# Conservation laws of a phase-space electronic Hamiltonian

**Problem.** Nuclei $A$ have masses $M_A$, positions $\mathbf X_A$ and canonical momenta $\mathbf P_A$, all classical. The electrons obey

$$H(X,P)=\sum_A\frac{(\mathbf P_A-\mathbf G_A(X))^2}{2M_A}+H_{\rm el}(X).$$

Show which momenta are conserved on an eigensurface of $H$, identify them physically, and find what happens to Kramers pairs at finite $P$. Apply the result to a small iron cluster.

## Premises

Let $\mathbf p$, $\mathbf l$ and $\mathbf s$ be the total electronic momentum, orbital angular momentum about the origin, and spin. Write $\mathbf J=\mathbf l+\mathbf s$.

1. $H_{\rm el}$ includes spin-orbit coupling and has no external field. It is covariant under translations and under joint rotations of nuclei, electron positions and spins, and it commutes with time reversal $T$.
2. The $\mathbf G_A$ are Hermitian one-electron operators, odd under time reversal: $T\mathbf G_AT^{-1}=-\mathbf G_A$.
3. They satisfy
$$\sum_A\mathbf G_A=\mathbf p,\qquad \sum_A\mathbf X_A\times\mathbf G_A=\mathbf J .$$
4. With $U_d=e^{-i\mathbf d\cdot\mathbf p/\hbar}$ and $U_R=e^{-i\theta\,\mathbf n\cdot\mathbf J/\hbar}$, they are covariant:
$$\mathbf G_A(X+d)=U_d\mathbf G_A(X)U_d^\dagger,\qquad \mathbf G_A(RX)=R\,U_R\mathbf G_A(X)U_R^\dagger .$$
Here $R$ acts on the vector index.
5. The state $\psi(X,P)$ is normalised and belongs to an isolated, nondegenerate eigenvalue $E(X,P)$. The nuclei follow
$$\dot{\mathbf X}_A=\frac{\partial E}{\partial\mathbf P_A},\qquad \dot{\mathbf P}_A=-\frac{\partial E}{\partial\mathbf X_A}.$$

**The premises are compatible.** For nuclei that are not collinear, let $M=\sum_AM_A$, let $\mathbf X_c$ be the nuclear centre of mass, and let $\mathbf Y_A=\mathbf X_A-\mathbf X_c$. Define the inertia tensor by $\mathcal I\mathbf v=\sum_AM_A\mathbf Y_A\times(\mathbf v\times\mathbf Y_A)$, and take

$$\mathbf G_A=\frac{M_A}{M}\mathbf p+M_A\,\mathbf w\times\mathbf Y_A,\qquad \mathbf w=\mathcal I^{-1}(\mathbf J-\mathbf X_c\times\mathbf p).$$

Since $\sum_AM_A\mathbf Y_A=0$, the sum of the $\mathbf G_A$ is $\mathbf p$. For the same reason

$$\sum_A\mathbf X_A\times\mathbf G_A=\mathbf X_c\times\mathbf p+\mathcal I\mathbf w=\mathbf J .$$

These operators are Hermitian, one-electron and time-odd. A translation gives $U_d\mathbf JU_d^\dagger=\mathbf J-\mathbf d\times\mathbf p$, which is the change that $\mathbf X_c\to\mathbf X_c+\mathbf d$ produces in $\mathbf J-\mathbf X_c\times\mathbf p$. Under rotations every ingredient transforms as a vector or tensor. Premises 2 to 4 therefore hold.

## Step 1: total linear momentum

Translation leaves $\mathbf P_A$ unchanged, and $\mathbf P_A$ is a number vector for the electrons. Premises 1 and 4 give

$$H(X+d,P)=U_dH(X,P)U_d^\dagger .$$

Unitarily equivalent operators have the same eigenvalues, so $E(X+d,P)=E(X,P)$. Differentiating at $\mathbf d=0$ gives

$$\sum_A\frac{\partial E}{\partial\mathbf X_A}=0\quad\Longrightarrow\quad \frac{d}{dt}\sum_A\mathbf P_A=0 .$$

## Step 2: total angular momentum

Under a rotation,

$$R\mathbf P_A-\mathbf G_A(RX)=R\,U_R\big(\mathbf P_A-\mathbf G_A(X)\big)U_R^\dagger .$$

The matrix $R$ preserves the scalar square, hence $H(RX,RP)=U_RH(X,P)U_R^\dagger$ and $E(RX,RP)=E(X,P)$. For a small angle, $\delta\mathbf X_A=\theta\,\mathbf n\times\mathbf X_A$ and $\delta\mathbf P_A=\theta\,\mathbf n\times\mathbf P_A$. The first-order change of $E$ vanishes:

$$0=\mathbf n\cdot\sum_A\left(\mathbf X_A\times\frac{\partial E}{\partial\mathbf X_A}+\mathbf P_A\times\frac{\partial E}{\partial\mathbf P_A}\right).$$

Insert Hamilton's equations and use $\mathbf P_A\times\dot{\mathbf X}_A=-\dot{\mathbf X}_A\times\mathbf P_A$:

$$0=-\mathbf n\cdot\sum_A\left(\mathbf X_A\times\dot{\mathbf P}_A+\dot{\mathbf X}_A\times\mathbf P_A\right)=-\mathbf n\cdot\frac{d}{dt}\sum_A\mathbf X_A\times\mathbf P_A .$$

Since $\mathbf n$ is arbitrary, $\sum_A\mathbf X_A\times\mathbf P_A$ is conserved.

## Step 3: physical meaning

The Hellmann-Feynman theorem holds for the normalised eigenstate $\psi$. It gives

$$\dot{\mathbf X}_A=\left\langle\frac{\partial H}{\partial\mathbf P_A}\right\rangle=\frac{\mathbf P_A-\langle\mathbf G_A\rangle}{M_A},
\qquad\text{so}\qquad \mathbf P_A=M_A\dot{\mathbf X}_A+\langle\mathbf G_A\rangle .$$

Summing, and using premise 3,

$$\boxed{\sum_A\mathbf P_A=\sum_AM_A\dot{\mathbf X}_A+\langle\mathbf p\rangle}$$

$$\boxed{\sum_A\mathbf X_A\times\mathbf P_A=\sum_AM_A\mathbf X_A\times\dot{\mathbf X}_A+\langle\mathbf l+\mathbf s\rangle}$$

Covariance supplies the conservation. The two sum rules identify the conserved quantities as nuclear kinetic plus electronic momenta.

## Step 4: time reversal and Kramers pairs

Since $\mathbf G_A$ is odd and $\mathbf P_A$ is a real number vector,

$$T(\mathbf P_A-\mathbf G_A)^2T^{-1}=(\mathbf P_A+\mathbf G_A)^2=(-\mathbf P_A-\mathbf G_A)^2 .$$

Therefore $TH(X,P)T^{-1}=H(X,-P)$. Applying $T$ to $H(X,P)\psi=E\psi$ shows that $T\psi$ is an eigenstate of $H(X,-P)$ with the same real eigenvalue:

$$\boxed{E(X,P,\psi)=E(X,-P,T\psi)}$$

For an odd number of electrons $T^2=-1$. Antiunitarity then gives $\langle\psi|T\psi\rangle=\langle T^2\psi|T\psi\rangle=-\langle\psi|T\psi\rangle=0$. At $P=0$, $H$ commutes with $T$, so $\psi$ and $T\psi$ are orthogonal and degenerate. At $P\ne0$ the relation connects $P$ with $-P$ and no longer enforces degeneracy at one $P$.

To find the splitting, expand the square:

$$H(X,P)=H(X,0)+\sum_A\frac{P_A^2}{2M_A}+V,\qquad V=-\sum_A\frac{\mathbf P_A\cdot\mathbf G_A}{M_A}.$$

Take a doublet $\{\psi,T\psi\}$ of $H(X,0)$ that is isolated from the other levels. Because $V$ is time-odd, $\langle T\psi|V|T\psi\rangle=-\langle\psi|V|\psi\rangle$. With $u=\langle\psi|V|\psi\rangle$ and $v=\langle\psi|V|T\psi\rangle$, degenerate perturbation theory uses the matrix

$$\begin{pmatrix}u&v\\v^*&-u\end{pmatrix},\qquad \Delta E=2\sqrt{u^2+|v|^2}\quad\text{to first order in }P .$$

The pair splits at this order if $u$ or $v$ is nonzero.

**Rotation.** For $\mathbf P_A=M_A\boldsymbol\Omega\times\mathbf X_A$, the triple product and premise 3 give

$$V=-\sum_A(\boldsymbol\Omega\times\mathbf X_A)\cdot\mathbf G_A=-\boldsymbol\Omega\cdot\sum_A\mathbf X_A\times\mathbf G_A=-\boldsymbol\Omega\cdot(\mathbf l+\mathbf s).$$

This is the Barnett coupling. In a doublet where $\mathbf J$ acts as $\hbar\boldsymbol\sigma/2$, it gives $\Delta E=\hbar|\boldsymbol\Omega|$.

The first-order energy shift due to $V$ is plotted for the two states of such a doublet against the component $\Omega_n$ of $\boldsymbol\Omega$ along a fixed axis $\mathbf n$, with the common nuclear term $\sum_AP_A^2/2M_A$ left out. The levels meet only at $\Omega_n=0$, and reversing the rotation exchanges the shifts of $\psi$ and $T\psi$.

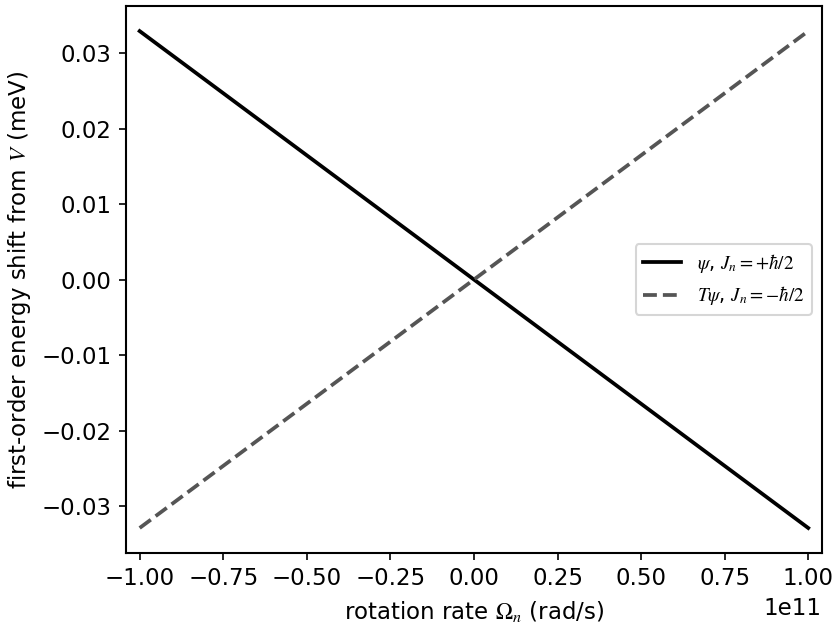

With spin $g$-factor 2, the moment is $\mathbf m=-2\mu_B\mathbf s/\hbar$, and the Zeeman energy $-\mathbf m\cdot\mathbf B$ equals $(2\mu_B/\hbar)\mathbf B\cdot\mathbf s$. The spin part of $V$ is thus that of a field

$$\mathbf B_\Omega=-\frac{\hbar\boldsymbol\Omega}{2\mu_B}.$$

## Step 5: numerical illustration for an iron cluster

**Model.** Nine iron atoms, each of mass $m_{\rm Fe}=$ 55.845 amu, occupy the centre and corners of a cube with assumed edge $a=$ 0.29 nm. Each atom is assigned the spin moment $\mu=$ 2.13 $\mu_B$ of bcc iron (compiled value, M. Ekholm 2018); its use for the cluster is an assumption. The cube's centre is at rest at the origin.

Consider a trajectory on one eigensurface with these assumed ends:

- At the start the nuclei are at rest and the moment points along $-z$.
- At the end the cluster rotates rigidly about $z$ and the moment points along $+z$.
- At both ends $\langle\mathbf l\rangle=0$ and the cube has the same edge.

**Spin.** The moment is opposite to the spin, so $\langle s_z\rangle$ goes from $+s_0$ to $-s_0$, with

$$s_0=\frac{9\mu\hbar}{2\mu_B},$$

which is 9.59 $\hbar$.

**Inertia.** The central atom contributes nothing. With $z$ parallel to a cube edge, each of the eight corners lies at squared distance $a^2/2$ from the axis, so $I=4m_{\rm Fe}a^2$.

**Einstein-de Haas rotation.** Conservation of $\sum_A\mathbf X_A\times\mathbf P_A$ requires

$$0+s_0=I\omega-s_0\quad\Longrightarrow\quad \omega=\frac{2s_0}{I}=\frac{9\mu\hbar}{4\mu_Bm_{\rm Fe}a^2}.$$

The result is $\omega=$ 6.48 × 10¹⁰ rad/s, directed along $+z$. The nuclei take up an angular momentum of 19.2 $\hbar$.

**Energy balance.** Hamilton's equations also conserve $E$. By Step 3,

$$E=\sum_A\frac{M_A\dot X_A^2}{2}+\varepsilon,\qquad \varepsilon=\sum_A\frac{\langle\mathbf G_A^2\rangle-\langle\mathbf G_A\rangle^2}{2M_A}+\langle H_{\rm el}\rangle .$$

Between the two ends $\varepsilon$ must therefore fall by $I\omega^2/2=$ 0.409 meV.

**Barnett field.** Canonical momenta $\mathbf P_A=M_A\boldsymbol\Omega\times\mathbf X_A$ with $|\boldsymbol\Omega|$ equal to this $\omega$ give a spin coupling equivalent to a field of magnitude $\hbar\omega/(2\mu_B)=$ 0.368 T.

These values belong to the model cluster, since they rest on its assumed edge, moment and end states.